Dear colleague,

A copper pad that is confined sideways, free on top and heated beyond yield stands above the surrounding dielectric by

U = h [3(α_Cu − α_d)ΔT − 2(1 − 2ν)Y/E].

Once the pad yields, the protrusion grows by 3(α_Cu − α_d) per kelvin and per unit pad height, which is three times the linear mismatch. Below I derive this twice, first from forces and volume, then from energy and dissipation. After that come numbers for fine-grained copper with a yield stress of 300 MPa, and the premises of each route.

1. THE PAD AND THE CONVENTIONS

The pad has height h and fills an opening of the same depth in the dielectric. At the starting temperature it is flush with the dielectric and free of stress. ΔT is the rise above that temperature, and the heating is monotonic.

The dielectric, floor included, expands equally in all directions with the linear coefficient α_d, and the pad does not deform it. The copper has the larger coefficient α_Cu, so heating presses it against the walls. Walls and floor exert no friction, and the bottom face of the pad stays on the floor. The z axis points up, x and y lie in the plane, and these two directions are equivalent. Tensile stress and extension count as positive. Strains are small, so their products are dropped.

The copper is elastically isotropic, with Young's modulus E, Poisson ratio ν, bulk modulus B and shear modulus G. It is perfectly plastic: its uniaxial yield stress Y is the same in tension and compression and depends neither on temperature nor on previous flow. Plastic strain leaves the volume unchanged.

Two abbreviations shorten the algebra:

m = (α_Cu − α_d)ΔT, the mismatch strain,
u = U/h, the protrusion per unit pad height.

The dielectric surface rises by h α_d ΔT. If ε_z is the total vertical strain of the pad, then

u = ε_z − α_d ΔT.

2. FIRST DERIVATION: FORCES AND VOLUME

The stress in the pad

The top is free and the walls exert no shear, so the vertical stress vanishes throughout the uniformly strained pad. The walls press equally from both lateral directions. With s the wall pressure, the stress is

(σ_x, σ_y, σ_z) = (−s, −s, 0).

The elastic stage

The walls prescribe the total lateral strain α_d ΔT. The copper would freely take α_Cu ΔT. The elastic lateral strain is the difference, −m. Hooke's law gives the same strain as −s(1 − ν)/E, hence

s = E m/(1 − ν).

The same pressure stretches the pad upward by the elastic strain 2νs/E. Added to the vertical mismatch m, this gives

u_el = m + 2νm/(1 − ν) = m(1 + ν)/(1 − ν).

The onset of yield

In this route I take yield to be unaffected by hydrostatic pressure. The stress can be split as

(−s, −s, 0) = (−s, −s, −s) + (0, 0, s).

The first part is a pure pressure and the second is a uniaxial tension s along z. The pad therefore yields when s = Y, which happens at the mismatch strain

m_y = (1 − ν)Y/E.

Beyond yield

Perfect plasticity forbids s > Y. Nor can s drop below Y while the heating continues: the pad would then respond elastically, and elastic heating raises s. The wall pressure thus stays at Y.

Now count the volume. The relative volume change is the sum of the three normal strains, and it has three sources:

thermal: 3α_Cu ΔT
elastic: (1 − 2ν)(σ_x + σ_y + σ_z)/E = −2(1 − 2ν)Y/E
plastic: 0

The walls fix the two lateral strains at α_d ΔT each. The vertical strain takes the rest:

ε_z = 3α_Cu ΔT − 2(1 − 2ν)Y/E − 2α_d ΔT.

Subtracting the rise of the dielectric, α_d ΔT, leaves

u = 3m − 2(1 − 2ν)Y/E.

Multiplication by h gives the stated result. The factor 3 has a plain origin: 3m is the excess thermal volume of the copper, and the top is its one way out. The term with Y is the part of that volume which the walls hold back by elastic compression.

The pad's own vertical strain grows by 3α_Cu − 2α_d per kelvin. The factor of three times the mismatch belongs to the height measured from the dielectric surface.

The extra protrusion

A pad that stayed elastic at the same temperature would reach u_el. The difference is

u − u_el = [3 − (1 + ν)/(1 − ν)] m − 2(1 − 2ν)Y/E.

The bracket equals 2(1 − 2ν)/(1 − ν), and Y/E = m_y/(1 − ν). Therefore

U − U_el = h [2(1 − 2ν)/(1 − ν)] (m − m_y).

The extra height starts from zero at yield and grows linearly with the mismatch beyond it. The protrusion is continuous there; its slope jumps.

3. SECOND DERIVATION: ENERGY AND DISSIPATION

This route starts without a stress state and without a yield condition. It asks which height and which plastic strain the pad selects at each temperature.

The variables

Let p be the plastic extension along z. Constant volume and the equivalence of x and y make the plastic strain (−p/2, −p/2, p). Elastic strain is total strain minus thermal and plastic strain:

lateral: e_x = e_y = −m + p/2
vertical: e_z = u − m − p

Their sum is u − 3m, in which p has cancelled. Their difference is e_z − e_x = u − 3p/2, in which m has cancelled.

The elastic energy

An isotropic solid stores, per unit volume, B/2 times the square of the volume strain plus G times the sum of the squares of the deviatoric strains. With d = e_z − e_x the deviatoric strains are −d/3, −d/3 and 2d/3, and their squares add up to 2d²/3. The stored energy is

W = (B/2)(u − 3m)² + (2G/3)(u − 3p/2)².

The dissipation

In a uniaxial test at yield, a plastic extension dp takes the work Y dp per unit volume, and perfect plasticity turns all of it into heat. The plastic strain in the pad has the same form as in that test. I therefore assign the pad the dissipation Y|dp| per unit volume.

The selection rule

Hold the temperature fixed and let p be the plastic strain reached so far. The pad takes the values u and p′ that minimise

W(u, p′) + Y|p′ − p|.

No further work enters. The free top carries no load, the walls stand still at fixed temperature, and there is no friction. The function W has positive second derivatives B + 4G/3 and 3G, and the determinant of its second derivatives is 3BG, also positive. It is strictly convex, so there is one minimum.

Minimum with respect to height

Setting ∂W/∂u = 0 gives

B(u − 3m) + (4G/3)(u − 3p/2) = 0,   (A)

and thus

u = (9Bm + 6Gp)/(3B + 4G).

Minimum with respect to plastic strain

The energy released per unit of additional plastic extension is

f = −∂W/∂p = 2G(u − 3p/2).

Inserting u from the line above, the terms in Gp cancel and

f = [18BG/(3B + 4G)] (m − p/2).

Plastic extension pays for itself when f would exceed the cost Y. From p = 0, this first happens at

m_y = (3B + 4G)Y/(18BG) = Y/(6G) + 2Y/(9B).

With further heating p grows just enough to hold f at Y. The formula for f then requires

p = 2(m − m_y).

The height follows from condition (A). Its second term is 2f/3, which is now 2Y/3, so

B(u − 3m) = −2Y/3,
u = 3m − 2Y/(3B).

It remains to translate the modulus. A hydrostatic stress σ produces the strain (1 − 2ν)σ/E in each direction and the volume strain σ/B. Hence 1/(3B) = (1 − 2ν)/E, and

U = h [3m − 2(1 − 2ν)Y/E],

as in the first derivation.

The onset agrees too. With E = 9BG/(3B + G) and ν = (3B − 2G)/(6B + 2G), the factor 18BG/(3B + 4G) equals E/(1 − ν), so m_y = (1 − ν)Y/E. Since m − p/2 is the elastic lateral compression, f is the wall pressure s of the first route.

This form shows something that E and ν conceal: beyond yield the shear modulus drops out of the total height. It still sets the onset, and with it the extra height over an elastic pad.

4. NUMBERS FOR FINE-GRAINED COPPER

Inputs

The elastic constants of a copper crystal at room temperature are C11 = 168.3 GPa, C12 = 121.2 GPa and C44 = 75.7 GPa (compiled values, D. N. Blaschke). The linear expansion at 293 K is 16.5 ppm/K (compiled value, Kaye and Laby Online, NPL). For the dielectric I use an assumed 0.5 ppm/K. All these values are held constant during heating. The pad is 1000 nm high. Because of the assumed coefficient, the temperatures and heights below belong to this model.

Bulk modulus

In a cubic grain the three normal stresses add up to (C11 + 2C12) times the sum of the three normal elastic strains. Both sums are independent of the orientation of the axes. The relation therefore holds for every grain however it is turned, and it survives averaging over the grains:

B = (C11 + 2C12)/3 = 137 GPa.

Shear modulus

Here the average depends on how the grains share the load. Equal strain in all grains (Voigt) gives

G_V = (C11 − C12 + 3C44)/5 = 54.8 GPa.

Equal stress in all grains (Reuss) gives

G_R = 5(C11 − C12)C44/[4C44 + 3(C11 − C12)] = 40.1 GPa.

For the model I take their mean, G = 47.5 GPa. It leads to E = 128 GPa and ν = 0.345.

Onset

The pad yields at m_y = 0.154 percent, that is, after a rise of 96.2 K. With G_V in place of the mean the rise would be 87.4 K, and with G_R it would be 108 K.

Heights above the dielectric

For a rise of 150 K:
elastic pad: 4.92 nm
yielding pad: 5.74 nm
extra: 0.816 nm

For a rise of 250 K:
elastic pad: 8.20 nm
yielding pad: 10.5 nm
extra: 2.33 nm

At the larger rise the plastic extension p is 0.492 percent. The heights of the yielding pad are the same for G_V, G_R and their mean, because they contain B alone.

What to look for in a height scan

Plot U/h against ΔT. The model predicts two straight pieces. The first has the slope

(α_Cu − α_d)(1 + ν)/(1 − ν) = 32.8 ppm/K,

and the second has the slope

3(α_Cu − α_d) = 48 ppm/K.

The ratio of the second slope to the first is 3(1 − ν)/(1 + ν) = 1 + 4G/(3B) = 1.46. It contains neither the yield stress nor the expansion coefficients.

The yield stress sits in the position of the second piece. Extended backward, that line meets zero height at

ΔT_0 = 2Y/[9B(α_Cu − α_d)] = 30.4 K.

Solving for Y gives

Y = (9/2) B(α_Cu − α_d)ΔT_0.

The slope of the second piece supplies α_Cu − α_d and its intercept supplies ΔT_0. Together with B they determine Y without locating the kink.

The plot below shows U/h against ΔT for Y = 300 MPa, the mean shear modulus and the expansion coefficients given above. The yielding pad follows the elastic line up to the onset at 96.2 K and then rises more steeply. The backward extension of its second piece crosses zero height at ΔT_0, well before the onset.

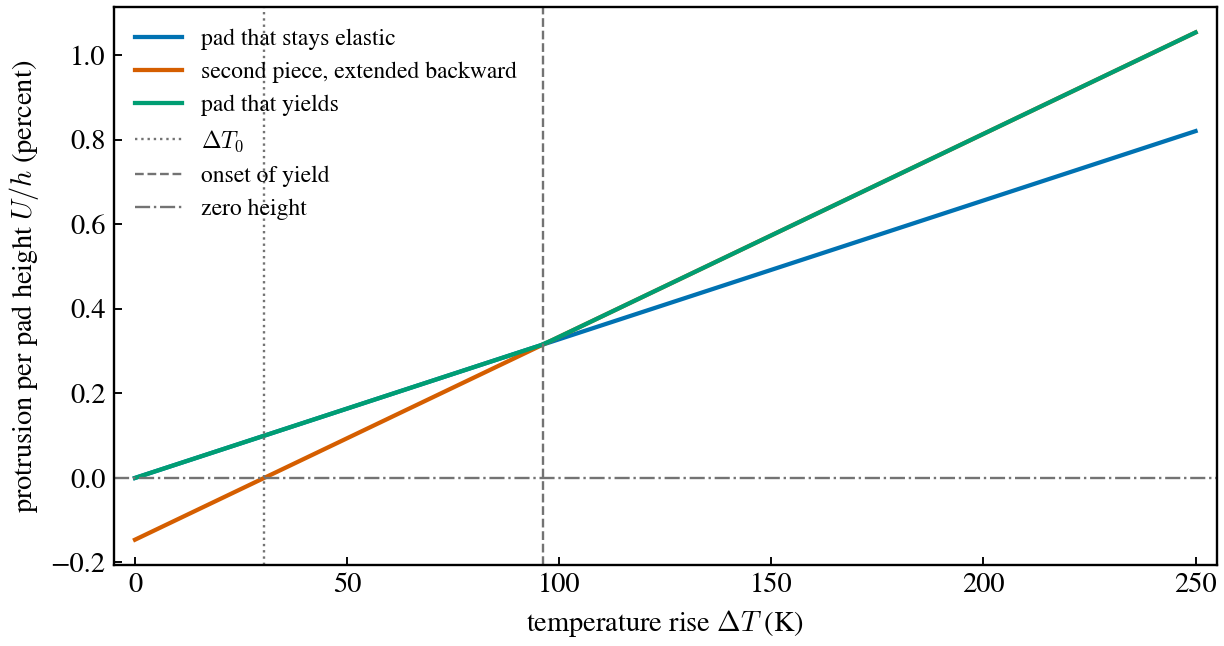

5. WHAT EACH ROUTE ASSUMES

Both routes

Both use the geometry and material of section 1: a dielectric that the pad does not deform, frictionless walls and floor, a free top, a flush and stress-free start, monotonic heating, small strains, isotropic elasticity, constant coefficients, a constant Y and plastic flow at constant volume. The formula for the yielding pad applies for m ≥ m_y. Below that, u_el applies.

The first route

It puts in the balance of forces, which makes the vertical stress zero, and the premise that hydrostatic pressure does not affect yield, which makes the wall pressure equal to Y. It needs no energy function and no rule for the amount of plastic strain. Once the wall pressure is known, constant plastic volume and the prescribed lateral strains settle the height.

The second route

It puts in a stored energy, a dissipation Y|dp| and the rule that their sum is minimised at each temperature. It takes the plastic strain to be an extension along z with equal lateral contractions. The vertical force balance is then a result, since ∂W/∂u is the vertical stress and condition (A) sets it to zero. The yield condition is also a result, f = Y, and the route delivers the plastic strain p = 2(m − m_y) as well.

The two routes thus meet in the same height from different starting points: one fixes the wall pressure and counts volume, the other weighs stored energy against the cost of flow.